\section{Saturation voltage across all inversion levels}

A long n-channel MOSFET is called saturated here when the mobile charge at the drain end of its channel has fallen to a chosen fraction $\epsilon$ of the charge at the source end, with $0<\epsilon<1$. The drain--source voltage at which this happens is the saturation voltage $V_{DS\mathrm{sat}}$. A criterion on the ratio of two charges needs two sites, so the smallest model has one electron level at the source end, one at the drain end, and one bond between them. We solve this model, apply it to a current source, and compare it with a continuous channel of arbitrary density of states.

\subsection{Two sites with one level each}

Voltages are measured from the body. The elementary charge is $e>0$, the thermal voltage is $\phi_t=k_BT/e$, and $Q>0$ is the magnitude of the electron charge per unit area. Site $j=s,d$ has the electrostatic potential $\psi_j$ and is in equilibrium with its own contact. The contact voltage $V_j$, equal to $V_S$ or $V_D$, sets the electrochemical potential of the electrons on the site to $-eV_j$. We take $V_{DS}=V_D-V_S\ge 0$.

The first premise is linear, local electrostatics. Each site couples to the gate, at voltage $V_G$, through a capacitance $C_{ox}$ per unit area, and to the body through a constant depletion capacitance $C_d$ per unit area. It has no capacitive coupling to the other site or to the contacts; this is the meaning of a long channel. Gauss's law gives
\begin{equation}
Q_j=C_{ox}(V_G-V_0-\psi_j)-C_d\psi_j ,
\label{eq:gauss}
\end{equation}
where the constant $V_0$ collects the work-function difference and the fixed charges. With the slope factor $n=1+C_d/C_{ox}$ this becomes
\begin{equation}
\psi_j=\frac{V_G-V_0}{n}-\frac{Q_j}{nC_{ox}} .
\label{eq:psi}
\end{equation}

The second premise is that each site carries one level, with $N_0$ states per unit area at the energy $E_0-e\psi_j$, occupied according to Boltzmann statistics:
\begin{equation}
Q_j=eN_0\exp\eta_j ,\qquad
\eta_j=\frac{\psi_j-V_j}{\phi_t}-\frac{E_0}{k_BT} .
\label{eq:boltz}
\end{equation}
Here $\eta_j$ is the electrochemical potential measured from the level, in units of $k_BT$.

We normalise the charge as
\begin{equation}
q_j=\frac{Q_j}{Q_0},\qquad Q_0=2nC_{ox}\phi_t ,
\label{eq:norm}
\end{equation}
so that the last term of Eq.~\eqref{eq:psi} is $-2\phi_tq_j$. Inserting Eq.~\eqref{eq:psi} into the logarithm of Eq.~\eqref{eq:boltz} eliminates $\psi_j$:
\begin{equation}
2q_j+\ln q_j=\frac{V_P-V_j}{\phi_t},\qquad V_P=\frac{V_G-V_T}{n} .
\label{eq:site}
\end{equation}
This defines the pinch-off voltage $V_P$, with the threshold voltage $V_T=V_0+n\{E_0/e+\phi_t\ln[Q_0/(eN_0)]\}$. The left side of Eq.~\eqref{eq:site} increases monotonically from $-\infty$ to $+\infty$, so each bias has one solution. Exponentiating and multiplying by 2 gives $2q_j\exp(2q_j)=2\exp[(V_P-V_j)/\phi_t]$, and hence
\begin{equation}
q_j=\tfrac12\,\mathcal{W}\!\left(2\exp\frac{V_P-V_j}{\phi_t}\right),
\label{eq:lambert}
\end{equation}
where $\mathcal{W}$ is the principal branch of the Lambert function, defined by $\mathcal{W}(z)\exp\mathcal{W}(z)=z$. We call the regime $q_s\ll1$ weak inversion and the regime $q_s\gg1$ strong inversion.

\subsection{The saturation voltage}

Both sites see the same $V_P$. Subtracting Eq.~\eqref{eq:site} at the drain from the same equation at the source removes it:
\begin{equation}
V_{DS}=\phi_t\left[2(q_s-q_d)+\ln\frac{q_s}{q_d}\right].
\label{eq:vds}
\end{equation}
At fixed gate and source voltages $q_s$ is fixed, and $q_d$ falls monotonically as $V_D$ rises. The condition $q_d\le\epsilon q_s$ is therefore equivalent to $V_{DS}\ge V_{DS\mathrm{sat}}$, where
\begin{equation}
\boxed{\;V_{DS\mathrm{sat}}=\phi_t\left[2q_s(1-\epsilon)+\ln\frac1\epsilon\right].\;}
\label{eq:vsat}
\end{equation}
No expansion in $q_s$ has been made, so Eq.~\eqref{eq:vsat} holds for the model at every inversion level. By Eq.~\eqref{eq:psi}, its first term is the difference of the site potentials,
\begin{equation}
V_{\mathrm{el}}=\psi_d-\psi_s=2\phi_tq_s(1-\epsilon)=(1-\epsilon)\frac{Q_s}{nC_{ox}} ,
\label{eq:vel}
\end{equation}
which is linear in the source charge and, at given $Q_s$ and capacitances, independent of temperature. The second term is $\phi_t(\eta_s-\eta_d)$. It depends on the ratio of the charges, which the criterion fixes, and so contains neither the gate voltage nor the capacitances. The two terms are equal at the source charge
\begin{equation}
q_\times=\frac{\ln(1/\epsilon)}{2(1-\epsilon)} .
\label{eq:cross}
\end{equation}

The dependence on the gate follows from Eq.~\eqref{eq:site}, which gives $(2+1/q_s)\,dq_s=dV_G/(n\phi_t)$ at fixed $V_S$:
\begin{equation}
\frac{\partial V_{DS\mathrm{sat}}}{\partial V_G}=\frac{1-\epsilon}{n}\,\frac{2q_s}{1+2q_s} .
\label{eq:slope}
\end{equation}
In weak inversion $q_s$ approaches $\exp[(V_P-V_S)/\phi_t]$, and this slope vanishes exponentially as the gate voltage is lowered. The saturation voltage then approaches from above the gate-independent floor $\phi_t\ln(1/\epsilon)$. The floor is 2.30\,$\phi_t$ for $\epsilon$ = 0.1 and 4.61\,$\phi_t$ for $\epsilon$ = 0.01.

In strong inversion the slope tends to $(1-\epsilon)/n$. Eliminating $2q_s$ between Eqs.~\eqref{eq:site} and \eqref{eq:vsat} gives
\begin{equation}
V_{DS\mathrm{sat}}=(1-\epsilon)(V_P-V_S)+\phi_t\left[\ln\frac1\epsilon-(1-\epsilon)\ln q_s\right].
\label{eq:over}
\end{equation}
The bracket grows logarithmically in magnitude while $V_P-V_S$ grows linearly with $q_s$, so $V_{DS\mathrm{sat}}/(V_P-V_S)\to1-\epsilon$.

\subsection{The current through the bond}

The third premise joins the sites by a bond of length $L$, width $W$ and constant mobility $\mu$. The bond carries a drift current, formed with the mean of the two charges, and a diffusion current with the Einstein diffusivity $\mu\phi_t$. Counting the current into the drain as positive,
\begin{equation}
I=\mu\frac WL\left[\frac{Q_s+Q_d}{2}(\psi_d-\psi_s)+\phi_t(Q_s-Q_d)\right].
\label{eq:bond}
\end{equation}
Since $\psi_d-\psi_s=2\phi_t(q_s-q_d)$, this is
\begin{equation}
I=I_0\left[(q_s^2+q_s)-(q_d^2+q_d)\right],\qquad I_0=2n\mu C_{ox}\phi_t^2\,\frac WL .
\label{eq:current}
\end{equation}
As $V_D\to\infty$ the drain charge vanishes and the current approaches $I_F=I_0q_s(1+q_s)$. With the inversion coefficient $i=I_F/I_0$ we have $q_s=(\sqrt{1+4i}-1)/2$, and Eq.~\eqref{eq:vsat} becomes
\begin{equation}
V_{DS\mathrm{sat}}=\phi_t\left[(1-\epsilon)\left(\sqrt{1+4i}-1\right)+\ln\frac1\epsilon\right].
\label{eq:vsati}
\end{equation}
Linear growth with charge is thus square-root growth with current: for large $i$ the ratio of $V_{DS\mathrm{sat}}$ to $(1-\epsilon)\sqrt{2I_FL/(n\mu C_{ox}W)}$ tends to 1.

Equation~\eqref{eq:current} gives $\epsilon$ two meanings at the terminals. At $V_{DS}=V_{DS\mathrm{sat}}$ the current falls short of $I_F$ by the fraction
\begin{equation}
\delta=1-\frac{I}{I_F}=\epsilon\,\frac{1+\epsilon q_s}{1+q_s},
\label{eq:deficit}
\end{equation}
which decreases from $\epsilon$ in weak inversion towards $\epsilon^2$ for $q_s\gg1/\epsilon$. The output conductance follows from $dV_D=-\phi_t(2+1/q_d)\,dq_d$:
\begin{equation}
g_d=\frac{\partial I}{\partial V_D}=\frac{I_0q_d}{\phi_t}=\mu\frac WL\,Q_d .
\label{eq:gd}
\end{equation}
Because $q_d=q_s$ at $V_{DS}=0$, the saturation voltage is the voltage at which $g_d$ has dropped to $\epsilon$ times its value at zero drain bias, whatever the inversion level.

\subsection{A silicon current source}

Consider a transistor on silicon that is to sink $I_F$ = 1\,$\mu$A at $T$ = 77\,K, with $V_S=0$ and $\epsilon$ = 0.01. The assumed model parameters are $C_{ox}$ = 0.5\,$\mu$F/cm$^2$, a depletion width $t_d$ = 100\,nm and $\mu$ = 1000\,cm$^2$/(V\,s). The static dielectric constant of silicon is $K$ = 11.7 (compiled value for room temperature, Ioffe Institute), and we assume that it holds at the operating temperature. The results below belong to this model.

With the vacuum permittivity $\varepsilon_0$, the depletion capacitance is $C_d=K\varepsilon_0/t_d$ = 0.104\,$\mu$F/cm$^2$, so that $n$ = 1.21. The scales of voltage, charge and current are $\phi_t$ = 6.64\,mV, $Q_0$ = 8.01\,nC/cm$^2$ and $I_0L/W$ = 53.1\,nA. The floor is 30.6\,mV, and each unit of $q_s$ adds 13.1\,mV to it. The two contributions are equal at $q_\times$ = 2.33. Table~\ref{tab:source} lists five aspect ratios, with the gate voltage adjusted in each case to give the same $I_F$.

\begin{table}[ht]
\centering
\caption{The two-site current source at fixed $I_F$, from Eqs.~\eqref{eq:vsati} and \eqref{eq:deficit}.}
\label{tab:source}
\begin{tabular}{ccccc}
\hline
$W/L$ & $i$ & $q_s$ & $V_{DS\mathrm{sat}}$ (mV) & $\delta$ (\%) \\
\hline
1000 & 0.0188 & 0.0185 & 30.8 & 0.982 \\
100 & 0.188 & 0.162 & 32.7 & 0.862 \\
10 & 1.88 & 0.960 & 43.2 & 0.515 \\
1 & 18.8 & 3.87 & 81.4 & 0.213 \\
0.1 & 188 & 13.2 & 204.3 & 0.0796 \\
\hline
\end{tabular}
\end{table}

Widening the transistor tenfold from the last row to the fourth saves 123.0\,mV. The same factor from the second row to the first saves 1.9\,mV and leaves the saturation voltage 0.24\,mV above the floor.

The saturation voltage of Eq.~\eqref{eq:vsat} is plotted against the source charge $q_s$ on logarithmic axes, for $T$ = 77\,K and $\epsilon$ = 0.01, together with its two terms, $V_{\mathrm{el}}$ and the floor of 30.6\,mV. It flattens onto the floor in weak inversion and approaches the linear term $V_{\mathrm{el}}$ in strong inversion; the two terms cross at $q_\times$ = 2.33. The points are the rows of Table~\ref{tab:source}, with $W/L$ increasing from right to left, and show how little a wider transistor gains once $q_s$ is well below $q_\times$.

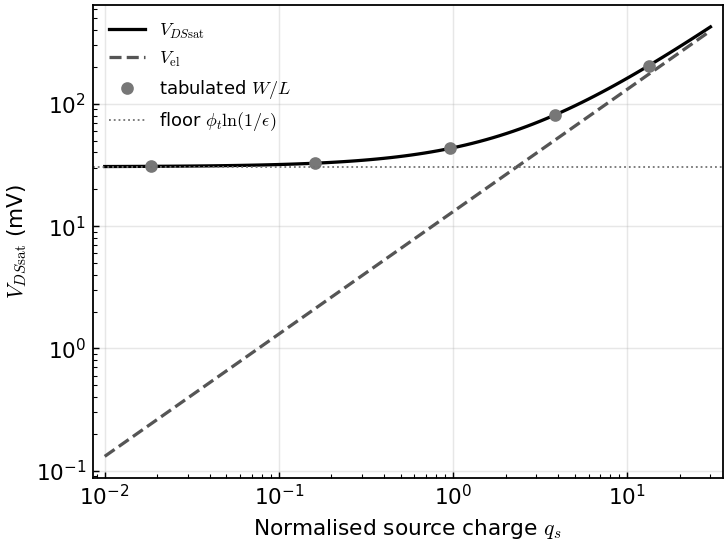

Suppose that the circuit leaves a headroom $V_H$ = 60\,mV across the transistor. Saturation requires $V_{DS\mathrm{sat}}\le V_H$, that is,
\begin{equation}
q_s\le q_H=\frac{V_H/\phi_t-\ln(1/\epsilon)}{2(1-\epsilon)},\qquad
\frac WL\ge\frac{I_F}{2n\mu C_{ox}\phi_t^2\,q_H(1+q_H)} .
\label{eq:design}
\end{equation}
Here $q_H$ = 2.24, and the smallest aspect ratio is 2.59. For that transistor Eq.~\eqref{eq:site} gives $V_G-V_T$ = 42.4\,mV. At $V_{DS}=V_H$ its current is 0.315\,\% below $I_F$, and its output conductance is 0.465\,$\mu$A/V. A solution exists when $q_H>0$, which requires
\begin{equation}
T<\frac{eV_H}{k_B\ln(1/\epsilon)} ,
\label{eq:tmax}
\end{equation}
or a temperature below 151\,K. At 300\,K the floor is 119\,mV, and no aspect ratio saturates the transistor within this headroom.

\subsection{Comparison with the continuous channel}

Now let the channel extend over $0\le x\le L$, with a local electrochemical potential $-eV(x)$ that runs from $V(0)=V_S$ to $V(L)=V_D$. Keep the local electrostatics of Eq.~\eqref{eq:gauss}, a uniform temperature and a constant mobility. Replace the single level by any density of states $D(E)$ per unit area and energy that shifts rigidly with the potential, with $E\ge0$ measured from its lower edge $E_0-e\psi$. With Fermi--Dirac occupation, and $\eta$ defined as in Eq.~\eqref{eq:boltz},
\begin{equation}
Q(\eta)=e\int_0^\infty D(E)f\,dE,\qquad f=\frac{1}{1+\exp(E/k_BT-\eta)} .
\label{eq:fd}
\end{equation}
The drift--diffusion current $I=\mu WQ\,dV/dx$ is the same at every $x$ in the steady state. At fixed $V_G$ the charge is a function of the local $V$, so integration along the channel gives
\begin{equation}
I=\mu\frac WL\int_{V_S}^{V_D}Q\,dV .
\label{eq:cont}
\end{equation}
Differentiating with respect to $V_D$ returns $g_d=\mu(W/L)Q_d$, so $\epsilon$ keeps its meaning as a conductance ratio. The definition of $\eta$ gives $V=\psi-\phi_t\eta-E_0/e$. Taking the difference between the two ends and using Eq.~\eqref{eq:psi} yields the general statement
\begin{equation}
V_{DS\mathrm{sat}}=(1-\epsilon)\frac{Q_s}{nC_{ox}}+\phi_t(\eta_s-\eta_d),\qquad Q(\eta_d)=\epsilon\,Q(\eta_s).
\label{eq:general}
\end{equation}

With Boltzmann occupation, $f=\exp(\eta-E/k_BT)$, Eq.~\eqref{eq:fd} reduces to Eq.~\eqref{eq:boltz} with $N_0=\int_0^\infty D(E)\exp(-E/k_BT)\,dE$. The whole spectrum then acts as one level, $\eta_s-\eta_d=\ln(1/\epsilon)$, and Eq.~\eqref{eq:general} is Eq.~\eqref{eq:vsat}. Equation~\eqref{eq:site} holds at every $x$, and Eq.~\eqref{eq:cont} becomes $I=I_0\int_{q_d}^{q_s}(2q+1)\,dq$, which is Eq.~\eqref{eq:current}. The two-site model therefore has the same saturation voltage and the same current as the continuous Boltzmann channel.

With Fermi--Dirac occupation, $\partial f/\partial\eta=f(1-f)$, so that
\begin{equation}
\frac{d\ln Q}{d\eta}=\frac{\int_0^\infty D\,f(1-f)\,dE}{\int_0^\infty D\,f\,dE}
\label{eq:logslope}
\end{equation}
is a weighted mean of $1-f$. For $E\ge0$ and $\eta\le\eta_s$, the factor $1-f$ lies between $1/(1+\exp\eta_s)$ and 1. The integral of Eq.~\eqref{eq:logslope} from $\eta_d$ to $\eta_s$ equals $\ln(1/\epsilon)$, and therefore
\begin{equation}
\ln\frac1\epsilon\le\eta_s-\eta_d\le(1+\exp\eta_s)\ln\frac1\epsilon .
\label{eq:bounds}
\end{equation}
At a given source charge, Eq.~\eqref{eq:vsat} is thus a lower bound for every such density of states. As $Q_s\to0$, $\eta_s\to-\infty$ and the two bounds meet. The floor $\phi_t\ln(1/\epsilon)$, and with it the condition \eqref{eq:tmax}, is independent of $D(E)$.

The excess over the lower bound has a closed form for one two-dimensional subband, for which $D$ is constant. With the quantum capacitance $C_q=e^2D$, Eq.~\eqref{eq:fd} gives $Q=C_q\phi_t\ln(1+\exp\eta)$. Define $\kappa=nC_{ox}/C_q$ and $y=Q_s/(C_q\phi_t)=2\kappa q_s$. Then $\eta_s=\ln(\exp y-1)$, $\eta_d$ is the same function of $\epsilon y$, and Eq.~\eqref{eq:general} exceeds Eq.~\eqref{eq:vsat} by
\begin{equation}
\Delta=\phi_t\left[h(y)-h(\epsilon y)\right],\qquad h(y)=\ln\frac{\exp y-1}{y} .
\label{eq:excess}
\end{equation}
The derivative is $h'(y)=\tfrac12+\tfrac12[\coth(y/2)-2/y]$. The bracket is the Langevin function of $y/2$, which rises from 0 to 1, so $\tfrac12<h'<1$. Integrating from $\epsilon y$ to $y$ and using $\phi_t(1-\epsilon)y=\kappa V_{\mathrm{el}}$ gives
\begin{equation}
\tfrac12\kappa V_{\mathrm{el}}<\Delta<\kappa V_{\mathrm{el}} .
\label{eq:excessbounds}
\end{equation}
Since $V_{\mathrm{el}}$ is one of the two positive terms of Eq.~\eqref{eq:vsat}, the relative excess is below $\kappa$ at every charge and temperature. For $\epsilon y\gg1$ the growth with charge is again linear, with slope $dV_{DS\mathrm{sat}}/dQ_s\to(1-\epsilon)[1/(nC_{ox})+1/C_q]$: the quantum capacitance acts in series with $nC_{ox}$.

For the current source, an assumed $C_q$ = 25\,$\mu$F/cm$^2$ gives $\kappa$ = 2.41\,\%. At the source charges of the last three rows of Table~\ref{tab:source}, $\Delta$ is 0.153, 0.623 and 2.21\,mV. In the last row the lowest state at the source has the occupation $1-\exp(-y)$ = 0.47, and the saturation voltage of the subband channel is 206.5\,mV, which is 1.1\,\% above the two-site value of 204.3\,mV.